Energy and free energy of dipolar hard spheres in the mean spherical approximation

Model and conventions

N hard spheres of diameter σ form a uniform, isotropic classical fluid of number density ρ at temperature T, with β = 1/(k_B T). There is no applied field, and the thermodynamic limit is taken. Each sphere carries at its centre a rigid point dipole of moment p along a unit vector e. We use SI units and abbreviate μ² = p²/(4πε₀). Two centres separated by r > σ along the unit vector n have the energy

u(12) = −μ² D(12)/r³,  D(12) = 3(e₁·n)(e₂·n) − e₁·e₂.  (1)

We also write P(12) = e₁·e₂. Angle brackets denote uniform averages over dipole directions, and these averages are taken before spatial integrals. The dimensionless variables are

η = πρσ³/6,  m = βμ²/σ³,  y = 4πβρμ²/9 = (8/3)ηm.

U is the mean dipolar energy. ΔA is the Helmholtz free energy minus that of the same spheres with the dipolar interaction switched off, at the same ρ and T.

The total correlation function h and the direct correlation function c are related by the Ornstein–Zernike equation

h(12) = c(12) + ρ ∫ d³r₃ ⟨c(13) h(32)⟩₃,  (2)

where the average is over e₃. The mean spherical approximation (MSA) closes it with h = −1 for r < σ and c = −βu for r > σ. We seek the solution that decays at large r and goes over continuously into the hard-sphere solution as μ → 0, in the form

f(12) = f_S(r) + f_P(r) P(12) + f_D(r) D(12),  (3)

where f stands for h or c. The closure then reads

r < σ:  h_S = −1,  h_P = h_D = 0,
r > σ:  c_S = c_P = 0,  c_D = βμ²/r³.  (4)

Problem 1. The number that fixes the energy

Start from U/N = (ρ/2) ∫ d³r ⟨[1 + h(12)] u(12)⟩, integrated over r > σ. Reduce the energy to a single radial integral.

Solution. A uniformly distributed unit vector has ⟨e⟩ = 0 and ⟨e_i e_j⟩ = δ_ij/3. For two symmetric matrices X and Y it follows that

⟨(e₁·X e₂)(e₁·Y e₂)⟩ = tr(XY)/9.

The matrix belonging to P is the unit matrix I. The matrix belonging to D is M = 3nnᵀ − I, with eigenvalues 2, −1, −1.

Stop and predict: which of h_S, h_P and h_D survives the average with u?

The three averages are ⟨D⟩ = 0, ⟨PD⟩ = (tr M)/9 = 0 and ⟨D²⟩ = (tr M²)/9 = 2/3. The survivor is h_D, and

U/N = −(ρ/2)(2/3) μ² · 4π ∫_σ^∞ r² h_D(r) r⁻³ dr.

Since 4πβρμ²/3 = 3y, this is

βU/N = −3yΛ,  Λ = ∫_σ^∞ h_D(r) dr/r.  (5)

The energy is known once the dimensionless number Λ is known.

Problem 2. Separating the orientations

Turn equation (2) into three independent scalar equations in Fourier space.

Solution. Transform with ∫ d³r exp(ik·r), and let κ be the unit vector along k. The functions f_S and f_P have the ordinary radial transform

f̃(k) = 4π ∫₀^∞ r² j₀(kr) f(r) dr,

where j_l is the spherical Bessel function of order l. As a function of n, D is a spherical harmonic of rank 2. The plane-wave expansion therefore turns f_D D into f̃_D D_κ, where D_κ is D with κ in place of n and

f̃_D(k) = −4π ∫₀^∞ r² j₂(kr) f_D(r) dr.  (6)

The minus sign is the factor i² of that expansion. The spatial convolution in (2) becomes a product, and the average over e₃ obeys

⟨(e₁·X e₃)(e₃·Y e₂)⟩₃ = (1/3) e₁·XY e₂.

Stop and predict: which two matrices built from κ reproduce themselves when squared and give zero when multiplied together?

They are the projectors κκᵀ and I − κκᵀ. They define a longitudinal function P_L = (e₁·κ)(e₂·κ) and a transverse function P_T = P − P_L. In these terms P = P_L + P_T and D_κ = 2P_L − P_T, so the transform of (3) is f̃_S + f̃_L P_L + f̃_T P_T with

f̃_L = f̃_P + 2f̃_D,  f̃_T = f̃_P − f̃_D.  (7)

Products of the S part with the other two vanish because ⟨e₃⟩ = 0. Comparing coefficients gives

h̃_S = c̃_S + ρ c̃_S h̃_S,
h̃_L = c̃_L + (ρ/3) c̃_L h̃_L,
h̃_T = c̃_T + (ρ/3) c̃_T h̃_T.  (8)

The form (3) is thus closed under the Ornstein–Zernike equation. The S equation and its closure contain no μ, so the dipoles act through the L and T equations.

Problem 3. Removing the dipolar tail

Find a function f°(r) whose ordinary radial transform equals f̃_D. Then find h° inside the core, c° outside it, and the value of c̃_D at k → 0.

Solution. For a bounded f_D that decays as a power of r or faster, define

G(r) = ∫_r^∞ f_D(t) dt/t,  f°(r) = f_D(r) − 3G(r).  (9)

Insert f° in the ordinary transform and exchange the order of integration in the G term. With ∫₀^t r² j₀(kr) dr = t² j₁(kt)/k, the transform becomes

4π ∫₀^∞ t² f_D(t) [j₀(kt) − 3j₁(kt)/(kt)] dt.

The recurrence j₀(z) + j₂(z) = 3j₁(z)/z makes the bracket equal to −j₂(kt), which reproduces (6).

Stop and predict: what does the operation (9) do to a tail proportional to 1/r³?

It removes it. For c_D and r > σ we have G = βμ²/(3r³), so c° = 0. For h_D and r < σ we have h_D = 0 and G = Λ. Hence

h° = −3Λ for r < σ,  c° = 0 for r > σ.  (10)

The strength of the tail survives as an integral condition. Equation (9) is equivalent to r² f° = −d(r³G)/dr. Integrate this for c° from 0 to σ, where r³G vanishes at the lower limit and equals βμ²/3 at the upper one:

c̃_D(0) = 4π ∫₀^σ r² c°(r) dr = −4πβμ²/3.

Multiplication by −ρ gives

−ρ c̃_D(0) = 3y.  (11)

Problem 4. An auxiliary hard-sphere problem

Two radial functions obey H̃ = C̃ + νC̃H̃, with H = −1 for r < σ and C = 0 for r > σ. These are the Percus–Yevick equations for hard spheres of density ν, but here ν is a parameter of either sign. Find 1 − νC̃(0) as a function of x = πνσ³/6.

Solution. Use Baxter's factorization theorem. Its conditions, which we require of the solution sought, are that C vanishes beyond σ, that H is integrable over space, and that 1 − νC̃(k) is positive for real k. Measure lengths in units of σ, so that 2πν = 12x. The theorem supplies a real function Q(r), with Q = 0 for r ≥ 1 and continuous at r = 1, such that

1 − νC̃(k) = |1 − 12x ∫₀¹ Q(r) exp(ikr) dr|²,

rH(r) = −Q′(r) + 12x ∫₀¹ (r − t) H(|r − t|) Q(t) dt  for r > 0.

Stop and predict: what kind of function must Q be inside the core?

For 0 < r < 1 both H(r) and H(|r − t|) equal −1. The second equation then makes Q′ linear in r, so Q is a quadratic:

Q′ = ar + b,  Q = (a/2)(r² − 1) + b(r − 1),

a = 1 − 12x ∫₀¹ Q dt,  b = 12x ∫₀¹ tQ dt.

The integrals are ∫₀¹ Q dt = −a/3 − b/2 and ∫₀¹ tQ dt = −a/8 − b/6. They give the linear system

a = 1 + 4xa + 6xb,  b = −(3/2)xa − 2xb,

whose solution is a = (1 + 2x)/(1 − x)² and b = −3x/[2(1 − x)²]. At k = 0 the factorization gives a², so

1 − νC̃(0) = q(x),  q(x) = (1 + 2x)²/(1 − x)⁴.  (12)

The interval around x = 0 on which q is finite and positive is −1/2 < x < 1. We use (12) on this interval.

Problem 5. The energy

Map the L and T equations onto Problem 4, find the equation that determines Λ, and give the energy.

Solution. By (7) and Problem 3, f̃_L and f̃_T are the ordinary transforms of f_L = f_P + 2f° and f_T = f_P − f°. Equations (4) and (10) give

r < σ:  h_L = −6Λ,  h_T = 3Λ,
r > σ:  c_L = c_T = 0.

Stop and predict: if each pair of functions is scaled to make h equal to −1 in the core, which densities appear?

Put h_L = 6ΛH and c_L = 6ΛC in (8). One factor 6Λ cancels and the other joins ρ/3, so ν = 2Λρ. For the transverse pair the scale factor is −3Λ, so ν = −Λρ. With the definition

ξ = Λη,

the two values of x are 2ξ and −ξ. Equation (12) gives

1 − (ρ/3) c̃_L(0) = q(2ξ),  1 − (ρ/3) c̃_T(0) = q(−ξ).

Subtract the second equation from the first. Since c̃_L − c̃_T = 3c̃_D, the left side becomes −ρc̃_D(0), which is 3y by (11). Therefore

3y = F(ξ),
F(ξ) = q(2ξ) − q(−ξ) = (1 + 4ξ)²/(1 − 2ξ)⁴ − (1 − 2ξ)²/(1 + ξ)⁴.  (13)

On the interval of Problem 4 the derivative

q′(x) = 4(1 + 2x)(2 + x)/(1 − x)⁵

is positive, and so is F′(ξ) = 2q′(2ξ) + q′(−ξ). F vanishes at ξ = 0 and diverges as ξ → 1/2. Each y ≥ 0 thus has one root in 0 ≤ ξ < 1/2, and this root depends on density, temperature and dipole moment through y alone. With Λ = ξ/η, equation (5) becomes the MSA energy

βU/N = −3yξ/η.  (14)

Problem 6. The free energy

Switch on the dipolar interaction as λu, with λ running from 0 to 1 at fixed ρ and T. Obtain ΔA in closed form.

Solution. Differentiating the configurational integral gives dA/dλ = U(λ)/λ, where U(λ) is the mean dipolar energy of the fluid with interaction λu. We define the MSA free energy by inserting the MSA energy in this relation. The coupling replaces μ² by λμ² and hence y by λy, so

βU(λ)/N = −3λy ξ(λy)/η,

βΔA/N = −(3y/η) ∫₀¹ ξ(λy) dλ = −(3/η) ∫₀^y ξ(y′) dy′.  (15)

Stop and predict: equation (13) gives y as a function of ξ, whereas (15) asks for ξ as a function of y. How can the inversion be avoided?

Take s = ξ(y′) as the integration variable. Then 3 dy′ = F′(s) ds, and

βΔA/N = −(1/η) ∫₀^ξ s [2q′(2s) + q′(−s)] ds.

Define J(x) = ∫₀^x t q′(t) dt. The substitution t = 2s turns the first term of the integral into J(2ξ)/2. The substitution t = −s turns the second into +J(−ξ), because both s and ds change sign. Thus

βΔA/N = −(1/η) [J(2ξ)/2 + J(−ξ)].

Integration by parts gives J(x) = xq(x) − ∫₀^x q dt. In partial fractions,

q(t) = 9/(1 − t)⁴ − 12/(1 − t)³ + 4/(1 − t)²,

and so

∫₀^x q dt = 3/(1 − x)³ − 6/(1 − x)² + 4/(1 − x) − 1 = x(1 − x³)/(1 − x)⁴.

It follows that

J(x) = x[(1 + 2x)² − 1 + x³]/(1 − x)⁴ = x²(2 + x)²/(1 − x)⁴.

The two terms needed are J(2ξ)/2 = 8ξ²(1 + ξ)²/(1 − 2ξ)⁴ and J(−ξ) = ξ²(2 − ξ)²/(1 + ξ)⁴. The MSA free energy is

βΔA/N = −(ξ²/η) [8(1 + ξ)²/(1 − 2ξ)⁴ + (2 − ξ)²/(1 + ξ)⁴].  (16)

Equations (13), (14) and (16) hold for the uniform, isotropic fluid of rigid dipoles under the MSA closure, with 0 ≤ ξ < 1/2 and with the free energy defined through the energy.

Problem 7. Weak coupling within the MSA

Expand the energy and the free energy for small y, keeping the first correction. Decide whether the leading term lies above or below (16) in magnitude at finite y.

Solution. From q(x) = 1 + 8x + 30x² + O(x³) we get F(ξ) = 24ξ + 90ξ² + O(ξ³). Equation (13) becomes y = 8ξ + 30ξ² + O(ξ³), with the inverse

ξ = (y/8) [1 − 15y/32 + O(y²)].

Stop and predict: what fraction of U is ΔA in the limit y → 0?

The fraction is one half, because the integrand of (15) starts out linear in λ. Equations (14) and (15) give

βU/N = −(3y²/(8η)) [1 − 15y/32 + O(y²)],

βΔA/N = −(3y²/(16η)) [1 − 5y/16 + O(y²)].  (17)

The closed form (16) has the same leading term: its bracket tends to 8 + 4 = 12, and 12(y/8)² = 3y²/16. Call this leading term ΔA₂. Substituting y = (8/3)ηm gives −(4/3)ηm², that is,

βΔA₂/N = −(2π/9) ρσ³ (βμ²/σ³)².  (18)

For finite y consider the ratio R = ΔA/ΔA₂. By (15),

R(y) = 16 ∫₀¹ λ [ξ(λy)/(λy)] dλ,

which is a function of y alone. The second derivative

q″(x) = 12(5 + 8x + 2x²)/(1 − x)⁶

is positive and increasing on −1/2 < x < 1. Hence F″(ξ) = 4q″(2ξ) − q″(−ξ) is positive for 0 ≤ ξ < 1/2. The inverse of an increasing convex function is concave, so ξ/y falls steadily from its initial value 1/8. Consequently R falls steadily from 1, and (18) exceeds (16) in magnitude at every y > 0.

Problem 8. Weak coupling without the MSA

Calculate the term of order m² in ΔA directly from the partition function, and compare it with (18).

Solution. Let W be the sum of u(ij) over all pairs. Let ⟨…⟩₀ denote the average over hard-sphere configurations and uniformly distributed dipole directions. The cumulant expansion reads

βΔA = −ln⟨exp(−βW)⟩₀ = β⟨W⟩₀ − (β²/2)(⟨W²⟩₀ − ⟨W⟩₀²) + …

The mean ⟨W⟩₀ vanishes because ⟨D⟩ = 0.

Stop and predict: which products of pair energies contribute to ⟨W²⟩₀?

A product belonging to two different pairs contains at least one dipole direction to the first power, and it averages to zero. The squares remain. Let g(s) be the radial distribution function of the hard spheres at s = r/σ. With ⟨D²⟩ = 2/3, the term of order m² in βΔA/N is

−(β²ρ/4) ∫ d³r g ⟨u²⟩ = −(2π/3) ρσ³ m² ∫₁^∞ g(s) s⁻⁴ ds.  (19)

As ρ → 0, g tends to 1 outside the core. The integral is then 1/3, and (19) becomes −(2π/9)ρσ³m², in agreement with (18). This check used neither the Ornstein–Zernike equation nor the closure.

To first order in density, the virial expansion adds to g the product of ρ and the overlap volume of two spheres of radius σ whose centres are r apart:

g(s) = 1 + 8η(1 − 3s/4 + s³/16) for 1 < s < 2,  g(s) = 1 for s > 2.

The added part contributes

3 ∫₁² 8η(1 − 3s/4 + s³/16) s⁻⁴ ds = γη,  γ = 1/4 + (3/2) ln 2 = 1.29,

relative to the leading term. Expression (19) is therefore

−(2π/9) ρσ³ m² [1 + γη + O(η²)].  (20)

The MSA reproduces the coefficient of m² at leading order in density. It lacks the relative correction γη, since (18) equals (19) with g = 1 at every density.

Problem 9. The weak-coupling check in numbers

(a) Model a polar process gas by spheres with an assumed dipole moment of 1.0 debye and an assumed diameter of 0.4 nm, at T = 400 K and ρ = 2 × 10²⁰ cm⁻³. Evaluate (14) and (16) for this model and compare with (18).

(b) Repeat the comparison at ρσ³ = 0.8 for m = 0.01, 0.1, 1 and 2. Find the coupling at which R has fallen to 0.95.

Solution. (a) The parameters give m = 0.283, η = 0.00670 and y = 0.00506. The root of (13) is ξ = 6.306 × 10⁻⁴. For the model gas,

from (14):  βU/N = −0.001427,
from (16):  βΔA/N = −7.142 × 10⁻⁴,
from (18):  βΔA₂/N = −7.153 × 10⁻⁴.

The shortfall is 1 − R = 0.00158, and the first correction in (17) predicts 5y/16 = 0.00158. The density correction in (20), which the MSA lacks, is larger: γη = 0.00864.

(b) Here η = 0.419 and y = 1.12 m.

Stop and predict: as m increases, which way do R and ΔA/U move from their limits 1 and 1/2?

R must fall, by Problem 7. The concavity of ξ gives ξ(λy) > λξ(y) for 0 < λ < 1, so (14) and (15) put ΔA/U above 1/2. Solving (13) for each m gives

m | y | ξ | βU/N | βΔA/N | βΔA₂/N | R
0.01 | 0.0112 | 0.00139 | −1.111 × 10⁻⁴ | −5.566 × 10⁻⁵ | −5.585 × 10⁻⁵ | 0.997
0.1 | 0.112 | 0.0132 | −0.01059 | −0.005391 | −0.005585 | 0.965
1 | 1.12 | 0.0860 | −0.6881 | −0.4011 | −0.5585 | 0.718
2 | 2.23 | 0.125 | −1.992 | −1.258 | −2.234 | 0.563

The ratio ΔA/U is 0.5009 in the first row and 0.6317 in the last.

To locate the required coupling, divide (16) by −3y²/(16η) and use y = F(ξ)/3:

R = 48 [J(2ξ)/2 + J(−ξ)]/F(ξ)².

Setting R = 0.95 gives ξ = 0.0187 and y = 0.161, while the first correction in (17) gives y = (16/5)(1 − R) = 0.160. At this density the root corresponds to m = 0.144. For weaker coupling the MSA free energy lies between 0.95 and 1 times the value −(2π/9)ρσ³(βμ²/σ³)² for βΔA/N, and the ratio tends to 1 as the coupling goes to zero.

How quickly do the weak-coupling forms depart from the full MSA free energy as the coupling grows? The plot shows R against m at ρσ³ = 0.8, together with the value 1 of the leading term (18) and the line 1 − 5y/16 from (17). The line follows R closely up to the marked coupling m = 0.144, where R = 0.95, but then falls too fast: at m = 2 it gives 0.302, while R is still 0.563.

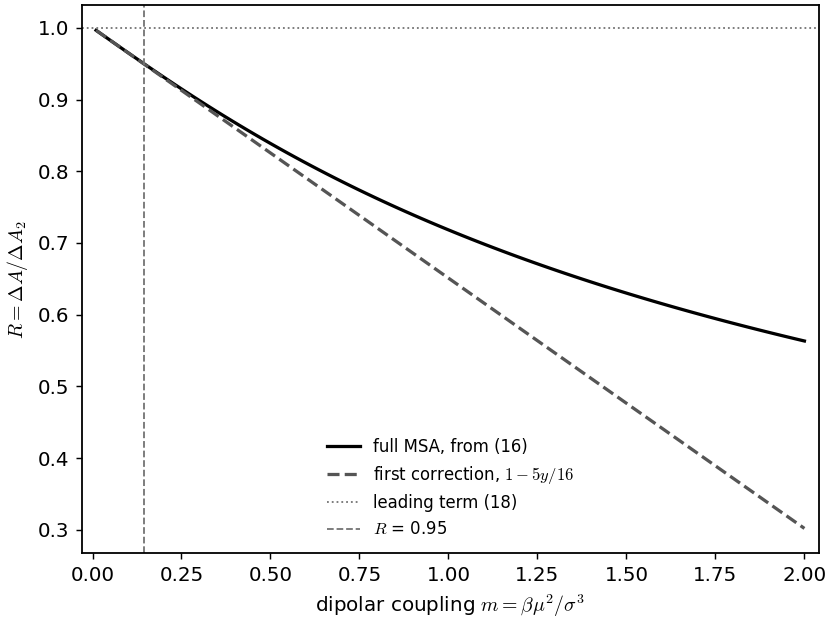

